Slope of the Schottky barrier with a uniform density of gap states

A Ti contact on n-type Ge is separated from the semiconductor by a TiO2 layer of thickness d = 1 nm. Gap states at the TiO2/Ge interface exchange electrons with the metal. How does the electron barrier respond when one of the following is changed and everything else is held fixed: the metal work function, the density of gap states, the layer thickness, the layer permittivity, or the donor density in the Ge? The answer needs one slope, S, which follows from a balance of charge and potential.

Model and conventions

Energies are electron energies. The contact is at zero bias, so one Fermi level E_F holds throughout. The barrier Φ_B is the conduction-band edge of the Ge at the interface minus E_F. The metal has work function Φ_M and the semiconductor has electron affinity χ. The elementary charge q is positive.

The gap states lie in the plane between the layer and the Ge. Their density D, per area and per energy, is constant across the gap. They are filled up to E_F and empty above it. Their total charge is zero when they are filled up to a neutrality level, which lies Φ_0 below the conduction-band edge at the interface. The level Φ_0 does not depend on the metal or on the layer.

The layer has permittivity ε_i and contains no charge. No further dipoles sit at its two faces, and image-force lowering is left out. Until the last change is treated, the depletion charge in the Ge is set to zero. E_F is taken to lie within the gap at the interface.

Derivation of the slope

The Fermi level lies Φ_0 − Φ_B above the neutrality level. The charge per area in the gap states is therefore

Q = −qD(Φ_0 − Φ_B) = qD(Φ_B − Φ_0).

If Φ_B exceeds Φ_0, states that are filled at neutrality have been emptied, and Q is positive. Charge neutrality places −Q on the metal surface.

These two sheets make the electrostatic potential on the Ge side higher than on the metal side by Qd/ε_i. The electron energy is lower there by qQd/ε_i. The same step can be read from the vacuum levels at the two faces of the layer. They lie at E_F + Φ_M on the metal side and at E_F + Φ_B + χ on the Ge side. Hence

Φ_B + χ − Φ_M = −qQd/ε_i = −γ(Φ_B − Φ_0), with γ = q²Dd/ε_i.

Collecting the terms in Φ_B gives

(1 + γ)Φ_B = Φ_M − χ + γΦ_0,

and so

Φ_B = S(Φ_M − χ) + (1 − S)Φ_0,
S = ∂Φ_B/∂Φ_M = 1/(1 + q²Dd/ε_i).

S is the pinning factor. For γ → 0 it tends to 1, and the barrier becomes Φ_M − χ: this is the Schottky limit. For γ → ∞ it tends to 0, and the barrier becomes Φ_0 whatever the metal: this is the Bardeen limit. Since D is constant across the gap, S does not depend on Φ_M, and the barrier is a straight line in the work function.

The slope is also a ratio of capacitances per area. With C_i = ε_i/d for the layer and C_s = q²D for the gap states, S = C_i/(C_i + C_s). A change in work function is shared: the fraction S appears in the barrier and the fraction 1 − S appears across the layer.

Reasoning before calculation

For the predictions it helps to write the barrier as

Φ_B = Φ_0 + SA, with A = Φ_M − χ − Φ_0.

The sign of A tells on which side of Φ_0 the barrier lies. The model contact has an assumed metal work function of 4.3 eV, standing for Ti, and an assumed affinity of 4.0 eV, standing for Ge. The band gap of Ge is 0.66 eV at 300 K (compiled value, Wing 2021). The neutrality level is assumed to lie 0.1 eV above the valence-band edge, which gives Φ_0 = 0.56 eV. Then A = -0.26 eV. It is negative, so the barrier lies below Φ_0, and the gap states hold negative charge.

1. Larger work function. A metal with larger Φ_M draws electrons out of the gap states. Their charge becomes more positive, and the potential step across the layer takes up part of the change. The barrier must rise, but by less than the work function does.

2. Fewer gap states. Passivation that lowers D lowers γ and raises S. The barrier moves away from Φ_0 and towards Φ_M − χ. Because A is negative, this movement is downward.

3. Thicker layer. At fixed D, a given charge Q produces a larger potential step across a thicker layer. A smaller shift of the Fermi level relative to the neutrality level then suffices to balance the contact. Pinning becomes stronger, S falls, and the barrier rises towards Φ_0.

4. Larger permittivity. A given charge produces a smaller step. S rises, and the barrier falls, as it does after passivation.

5. More donors. Ionised donors in the depletion region are positive. They lower the electron energy on the Ge side of the layer, and with it the barrier. The gap states take up electrons in response and cancel part of this effect.

Changes 2 to 4 act through γ alone. If γ is multiplied by k, the shift of the barrier is

ΔΦ_B = A/(1 + kγ) − A/(1 + γ) = −A(k − 1)γ/[(1 + kγ)(1 + γ)].

For negative A the shift has the sign of k − 1. Its size is bounded on both sides: a decrease of γ can lower the barrier at most to Φ_M − χ, and an increase can raise it at most to Φ_0.

Calculation of the starting point

The density of gap states is assumed to be D = 10¹⁴ eV⁻¹ cm⁻², and the relative permittivity of the thin layer is assumed to be 20. With these values,

C_i = 0.177 F/m²,
C_s = 0.160 F/m²,
γ = C_s/C_i = 0.905,
S = 0.525,
Φ_B = 0.423 eV.

The electron energy steps up across the layer, from metal to Ge, by Φ_B + χ − Φ_M = 0.123 eV. This step is also the largest lowering that any decrease of γ can bring. The largest rise that an increase of γ can bring is Φ_0 − Φ_B = 0.137 eV.

Calculation of the changes

Each change starts again from this contact.

1. Work function raised by 0.2 eV. The slope stays at 0.525, and the shift is
ΔΦ_B = SΔΦ_M = 0.105 eV.
The new barrier is 0.528 eV. The remaining 0.095 eV of the change appears across the layer.

2. Gap-state density lowered to 10¹³ eV⁻¹ cm⁻². Here k = 0.100, and S becomes 0.917. The barrier becomes 0.322 eV, a shift of -0.102 eV.

3. Thickness raised to 2 nm. Here k = 2, and S becomes 0.356. The barrier becomes 0.467 eV, a shift of 0.044 eV. Doubling the thickness does not halve S, because the 1 in the denominator 1 + γ stays unchanged.

4. Relative permittivity raised to 170. This is the static value of bulk rutile TiO2 along its c axis (compiled value, Crystal data cards), assigned here to a model layer whose c axis is normal to the interface. Here k = 0.118, and S becomes 0.904. The barrier becomes 0.325 eV, a shift of -0.098 eV. The factor k is larger than in change 2, so the lowering is smaller than there.

All four signs agree with the reasoning, and E_F stays within the gap in each case.

The donor density

For the fifth change, donors of density N = 10¹⁷ cm⁻³ are added to the model, which so far had no depletion charge. They are taken as uniform and fully ionised in a depletion region with a sharp edge. Let ζ ≥ 0 be the distance from E_F up to the conduction-band edge in the neutral Ge. The band bending is Φ_B − ζ, and for Φ_B > ζ the depletion charge per area is

Q_d = √[2ε_s N(Φ_B − ζ)],

where ε_s is the permittivity of Ge. The energy Φ_B − ζ already contains one factor q. The charge that sets the field in the layer is now Q + Q_d, so the balance becomes

(1 + γ)Φ_B = Φ_M − χ + γΦ_0 − qdQ_d/ε_i.

Let Φ_B⁰ be the barrier without depletion charge. Division by 1 + γ gives

Φ_B = Φ_B⁰ − S qdQ_d/ε_i.

The factor S expresses the response of the gap states. Since Q_d is not negative, Φ_B does not exceed Φ_B⁰. Replacing Φ_B − ζ by Φ_B⁰ under the root can therefore only enlarge the charge, and the lowering obeys

Φ_B⁰ − Φ_B ≤ S(qd/ε_i)√(2ε_s NΦ_B⁰).

With a static relative permittivity of 16.2 for Ge at 300 K (compiled value, Ioffe Institute), the right-hand side is 4.14 meV. The donors thus lower the barrier by less than any of the other four changes shifts it.

When the sign of a response reverses

The thickness response has no fixed sign. It is proportional to −A, and A vanishes for a work function of χ + Φ_0 = 4.56 eV. For such a metal, with no depletion charge, the gap states are neutral, the layer carries no field, and neither d, nor D, nor ε_i moves the barrier. For a larger work function, as long as E_F remains in the gap, A is positive, and a thicker layer lowers the barrier towards Φ_0.

The barrier Φ_B without depletion charge is plotted against the metal work function for the starting contact (D = 10¹⁴ eV⁻¹ cm⁻², d = 1 nm), for D lowered to 10¹³ eV⁻¹ cm⁻², and for d raised to 2 nm, together with the Schottky limit. The affinity of 4.0 eV, Φ_0 = 0.56 eV and the relative permittivity of 20 for the layer are held fixed. All the lines cross at Φ_M = χ + Φ_0, where the order of the barriers reverses, while the line for the thicker layer is flatter than that of the starting contact on both sides.

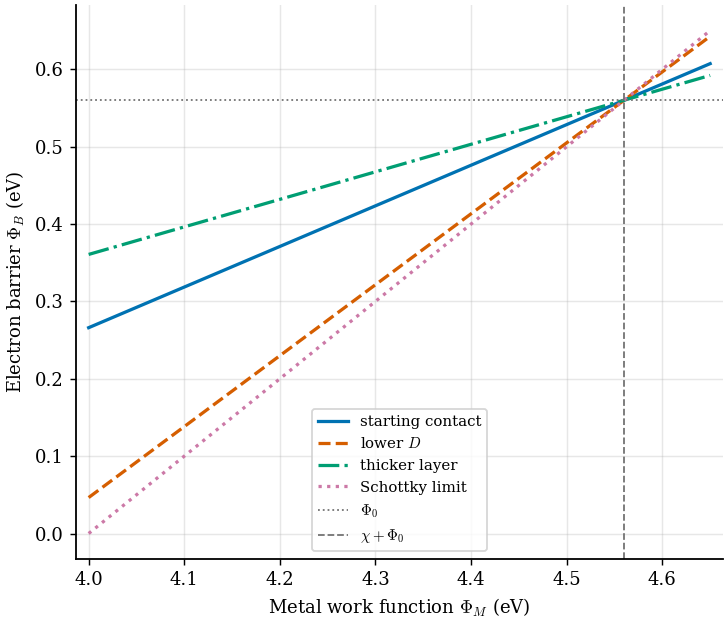

The response of S itself has a fixed sign: S rises if and only if Dd/ε_i falls. A layer of twice the thickness and the same permittivity therefore weakens the pinning only if it also reduces D to less than half.